Dear colleague,

When your hafnium and zirconium amides enter the capacitor trench together, the film on the flat top and the film deep inside record different things. The top records pressures and sticking probabilities combined; the deep film records the pressures without the sticking. Read together with the shape of the coating front, the two compositions therefore give all four unknowns of the competition model. Below I state the model, set you an inverse problem, solve it, and carry the errors through.

\section*{Premises and conventions}

Index $A$ denotes tetrakis(dimethylamido)hafnium, with $M_A=$ 354.8 amu, and $B$ its zirconium analogue, with $M_B=$ 267.5 amu. Every composition is the atomic ratio Hf/Zr. The trench is a round hole of diameter $d$, and $z$ is the depth below its mouth. I use these premises:
\begin{itemize}
\item Both gases are dosed together at constant partial pressures $p_A$ and $p_B$, which are the same at the mouth and above the flat top.
\item Gas molecules collide with the walls and not with each other, and the walls re-emit them diffusely.
\item Each molecule that reacts takes one site, irreversibly. Both gases compete for the same sites, of areal density $N$. Reaction products block no sites.
\item A molecule of gas $i$ that strikes a free site reacts with probability $s_i\ll1$; on an occupied site it is re-emitted.
\item The gas is exhausted before it reaches the bottom of the hole, and the gas held in the hole is small compared with the number of wall sites.
\item Cycles are identical, and the film stays thin compared with $d$, so that an accumulated film has the composition and profile of one cycle.
\end{itemize}

\section*{The problem}

The hole has $d=$ 100 nm, the temperature is $T=$ 520 K and the co-dose lasts $t=$ 2 s. The site density is an assumed parameter, $N=$ 2.5 nm$^{-2}$. The readings below were made for this exercise and rounded as data are. Their standard uncertainties are independent.

\begin{center}
\begin{tabular}{lll}
Reading & Value & Uncertainty\\ \hline
Hf/Zr on the flat top, $r_f$ & 2.62 & 0.05\\
Hf/Zr at depth 9000 nm, $r_d$ & 1.31 & 0.04\\
Equivalent coated depth, $z_f$ & 11600 nm & 200 nm\\
Decay length of the Zr tail, $\lambda_B$ & 570 nm & 30 nm\\
Decay length of the Hf tail, $\lambda_A$ & 420 nm & 30 nm
\end{tabular}
\end{center}

The equivalent depth is defined from the total coverage profile, normalised to one at saturation:
\begin{equation}
z_f^2=2\int_0^\infty z\,(\theta_A+\theta_B)\,dz .
\label{zf}
\end{equation}
For a sharp front it is the front's position. The tail lengths describe the exponential fall of each metal's coverage ahead of the front, where nearly all sites are free.

Find $p_A$, $p_B$, $s_A$ and $s_B$ with their uncertainties. Four readings suffice; keep the Hf tail as a check.

\section*{What the flat top records}

The impingement flux of gas $i$ is
\begin{equation}
\Phi_i=\frac{p_i}{\sqrt{2\pi M_i k_BT}}=\frac{n_{i0}\bar v_i}{4},\qquad
\bar v_i=\sqrt{\frac{8k_BT}{\pi M_i}},
\end{equation}
with $n_{i0}=p_i/k_BT$. On the top, $N\,d\theta_i/dt=s_i\Phi_i f$, where $f=1-\theta_A-\theta_B$ is the free fraction. The factor $f$ is common to both gases, so at every stage of the dose
\begin{equation}
r_f=\frac{s_A\Phi_A}{s_B\Phi_B}=\frac{s_A}{s_B}\,\frac{p_A}{p_B}\sqrt{\frac{M_B}{M_A}} .
\label{flat}
\end{equation}

\section*{What the deep film records}

For a long round tube with diffuse walls, Knudsen's law gives the diffusivity $D_i=d\,\bar v_i/3$. The wall area per gas volume is $4/d$, so there are $K=4N/d$ sites per volume, and the loss rate constant on bare walls is $k_i=s_i\bar v_i/d$. The quasi-steady gas balance is
\begin{equation}
D_i\frac{\partial^2 n_i}{\partial z^2}=k_i f n_i=K\frac{\partial\theta_i}{\partial t}.
\label{balance}
\end{equation}
Multiply by $z$ and integrate over depth. Two integrations by parts turn the left side into $D_i n_{i0}$, because $n_i$ and $z\,\partial n_i/\partial z$ vanish far down. Neither $s_i$ nor the shape of $f$ survives. Integration over the dose, with $D_in_{i0}=4d\,\Phi_i/3$, gives
\begin{equation}
\int_0^\infty z\,\theta_i\,dz=\frac{d^2\,\Phi_i\,t}{3N}.
\label{moment}
\end{equation}
The depth-weighted amount of each metal is thus set by its impingement flux, whatever the two sticking probabilities are.

Now let the front be narrow compared with its depth $y(t)$. Behind it the coverages have final values $c_i(z)$, and ahead of it they are zero. The time derivative of \eqref{moment} becomes
\begin{equation}
y\,c_i(y)\,\frac{dy}{dt}=\frac{d^2\Phi_i}{3N}.
\end{equation}
Dividing the equation for $A$ by that for $B$ removes the front's speed and position:
\begin{equation}
r_d=\frac{c_A}{c_B}=\frac{\Phi_A}{\Phi_B}=\frac{p_A}{p_B}\sqrt{\frac{M_B}{M_A}} .
\label{deep}
\end{equation}
This is the loss of sticking selectivity. The more reactive gas is captured earlier within the front, but the front consumes everything that diffusion delivers, and delivery contains no sticking probability. The mass factor remains because the lighter molecule diffuses faster.

At the mouth itself the gas densities are fixed at $n_{i0}$, so the ratio there is still $r_f$. The film passes from \eqref{flat} to \eqref{deep} as $z$ grows relative to the front width.

\section*{The inversion}

The two compositions give the sticking ratio at once:
\begin{equation}
\sigma\equiv\frac{s_A}{s_B}=\frac{r_f}{r_d}.
\end{equation}
Its value is 2 $\pm$ 0.072. The pressure ratio follows from \eqref{deep} as $p_A/p_B=r_d\sqrt{M_A/M_B}=$ 1.51 $\pm$ 0.046.

For the absolute pressures, sum \eqref{moment} over both gases and use \eqref{zf}:
\begin{equation}
\Phi_A+\Phi_B=\frac{3N}{2t}\left(\frac{z_f}{d}\right)^2 .
\label{total}
\end{equation}
The composition then divides this sum:
\begin{equation}
p_A=\sqrt{2\pi M_Ak_BT}\;\frac{3N}{2t}\frac{z_f^2}{d^2}\,\frac{r_d}{1+r_d},\qquad
p_B=\sqrt{2\pi M_Bk_BT}\;\frac{3N}{2t}\frac{z_f^2}{d^2}\,\frac{1}{1+r_d}.
\end{equation}

The absolute sticking comes from the tail. There $f\to1$, and \eqref{balance} gives $n_i\propto e^{-z/\lambda_i}$ with
\begin{equation}
\lambda_i=\sqrt{\frac{D_i}{k_i}}=\frac{d}{\sqrt{3s_i}} .
\label{tail}
\end{equation}
The amplitude changes as the front advances, but the decay length does not, so the deposited tail has the same $\lambda_i$. Hence
\begin{equation}
s_B=\frac{d^2}{3\lambda_B^2},\qquad s_A=\frac{r_f}{r_d}\,s_B .
\end{equation}

\section*{How the errors carry through}

Relative errors are the natural variables. Write $u_f$, $u_r$, $u_z$ and $u_\lambda$ for the relative standard uncertainties of $r_f$, $r_d$, $z_f$ and $\lambda_B$. They are 1.9\%, 3.1\%, 1.7\% and 5.3\%. To first order,
\begin{align}
\delta\ln p_A&=2\,\delta\ln z_f+\frac{1}{1+r_d}\,\delta\ln r_d,\\
\delta\ln p_B&=2\,\delta\ln z_f-\frac{r_d}{1+r_d}\,\delta\ln r_d,\\
\delta\ln s_A&=\delta\ln r_f-\delta\ln r_d-2\,\delta\ln\lambda_B,\\
\delta\ln s_B&=-2\,\delta\ln\lambda_B .
\end{align}
Since the readings are independent, the variances are
\begin{align}
u^2(p_A)&=4u_z^2+\frac{u_r^2}{(1+r_d)^2},&
u^2(p_B)&=4u_z^2+\frac{r_d^2\,u_r^2}{(1+r_d)^2},\\
u^2(s_A)&=u_f^2+u_r^2+4u_\lambda^2,&
u^2(s_B)&=4u_\lambda^2 ,
\end{align}
where $u(\cdot)$ is again relative. The solution is:

\begin{center}
\begin{tabular}{lll}
Parameter & Value & Relative uncertainty\\ \hline
$p_A$ (Hf amide) & 2.33 Pa & 3.7\%\\
$p_B$ (Zr amide) & 1.55 Pa & 3.9\%\\
$s_A$ (Hf amide) & 0.0205 & 11\%\\
$s_B$ (Zr amide) & 0.0103 & 11\%
\end{tabular}
\end{center}

These errors are not independent. The pressures share the depth reading, and the composition reading pushes them apart:
\begin{equation}
\operatorname{cov}(\ln p_A,\ln p_B)=4u_z^2-\frac{r_d\,u_r^2}{(1+r_d)^2}.
\end{equation}
Their correlation coefficient is 0.67. The sticking probabilities share the tail reading, with covariance $4u_\lambda^2$ and correlation coefficient 0.95. In the ratios the shared errors cancel: $p_A/p_B$ has relative uncertainty $u_r$, and $\sigma$ has $\sqrt{u_f^2+u_r^2}$, or 3.6\%. In this four-reading inversion $\sigma$ depends on the two compositions and not on $\lambda_B$.

The quoted uncertainties treat $N$, $d$, $t$ and $T$ as fixed. Both pressures scale as $N/d^2$ and both sticking probabilities as $d^2$. An independent relative error $u_N$ therefore adds $u_N^2$ to the variance of each $\ln p_i$. An error $u_d$ adds $4u_d^2$ to the variance of each of the four logarithms. Neither error touches $\sigma$ or $p_A/p_B$.

\section*{Three checks}

\textit{The unused reading.} Equation \eqref{tail} predicts $\lambda_A=\lambda_B/\sqrt{\sigma}=$ 403 nm, with uncertainty 22 nm. The reading was 420 $\pm$ 30 nm. The difference is smaller than the combined standard uncertainty, so the five readings are compatible with one set of four parameters.

\textit{The width of the front.} Integrate \eqref{balance} over depth, with and without the factor $z$. The total uptake of gas $i$ is then proportional to $\Phi_i/\langle z\rangle_i$, where $\langle z\rangle_i$ is the mean depth at which it is being captured. Take a step profile, with no free sites above $y$ and all sites free below. The gas density falls linearly to $y$ and exponentially beyond, which gives $\langle z\rangle_i=y+\lambda_i$ and the uptake ratio
\begin{equation}
\frac{\Phi_A}{\Phi_B}\,\frac{y+\lambda_B}{y+\lambda_A}\;\longrightarrow\;\frac{\Phi_A}{\Phi_B}
\qquad (y\gg\lambda_A,\lambda_B).
\end{equation}
I use the second factor, with the predicted $\lambda_A$, to estimate the shift of your deep reading. At $y=$ 9000 nm it exceeds one by 1.8\%, which is less than $u_r$. Correcting for it would divide $p_A/p_B$ by this factor and multiply $\sigma$ by it. If you record both metals along the whole depth, the ratio of their depth-weighted amounts in \eqref{moment} gives $\Phi_A/\Phi_B$ without the narrow-front premise.

\textit{The stored gas.} With the inferred pressures, $(n_{A0}+n_{B0})/K$ is 5.4 parts per million, as the quasi-steady balance requires.

\section*{What this means for your recipe}

Your readings correspond to 72.4\% Hf among the metal atoms on the top and 56.7\% in the deep film. Suppose you want equal amounts of Hf and Zr deep in the trench. Equation \eqref{deep} then asks for $p_A/p_B=\sqrt{M_A/M_B}=$ 1.15, whatever the sticking probabilities. With that gas mixture the flat top will have Hf/Zr $=\sigma$, that is 2. A mixture tuned to equal amounts on the top would instead leave Hf/Zr $=1/\sigma=$ 0.500 in the deep film. Within this model, no choice of the pressure ratio makes both compositions equal unless $s_A=s_B$.

Choosing the gas mixture for a wanted composition amounts to reading \eqref{flat} and \eqref{deep} as functions of $p_A/p_B$, plotted here as the Hf share of the metal atoms with the sticking ratio held at $\sigma=$ 2. The flat top reaches equal amounts at $p_A/p_B=$ 0.576, the deep film only at 1.15. At your mixture, $p_A/p_B=$ 1.51, both lie above the line of equal amounts, and the top is the richer in Hf.

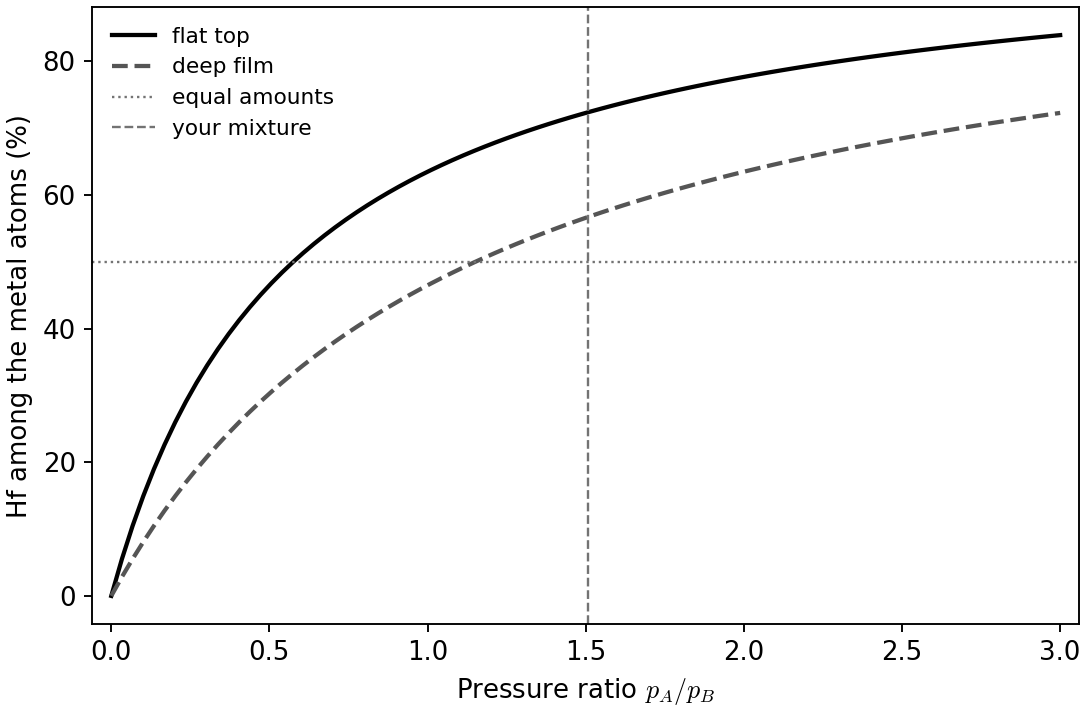

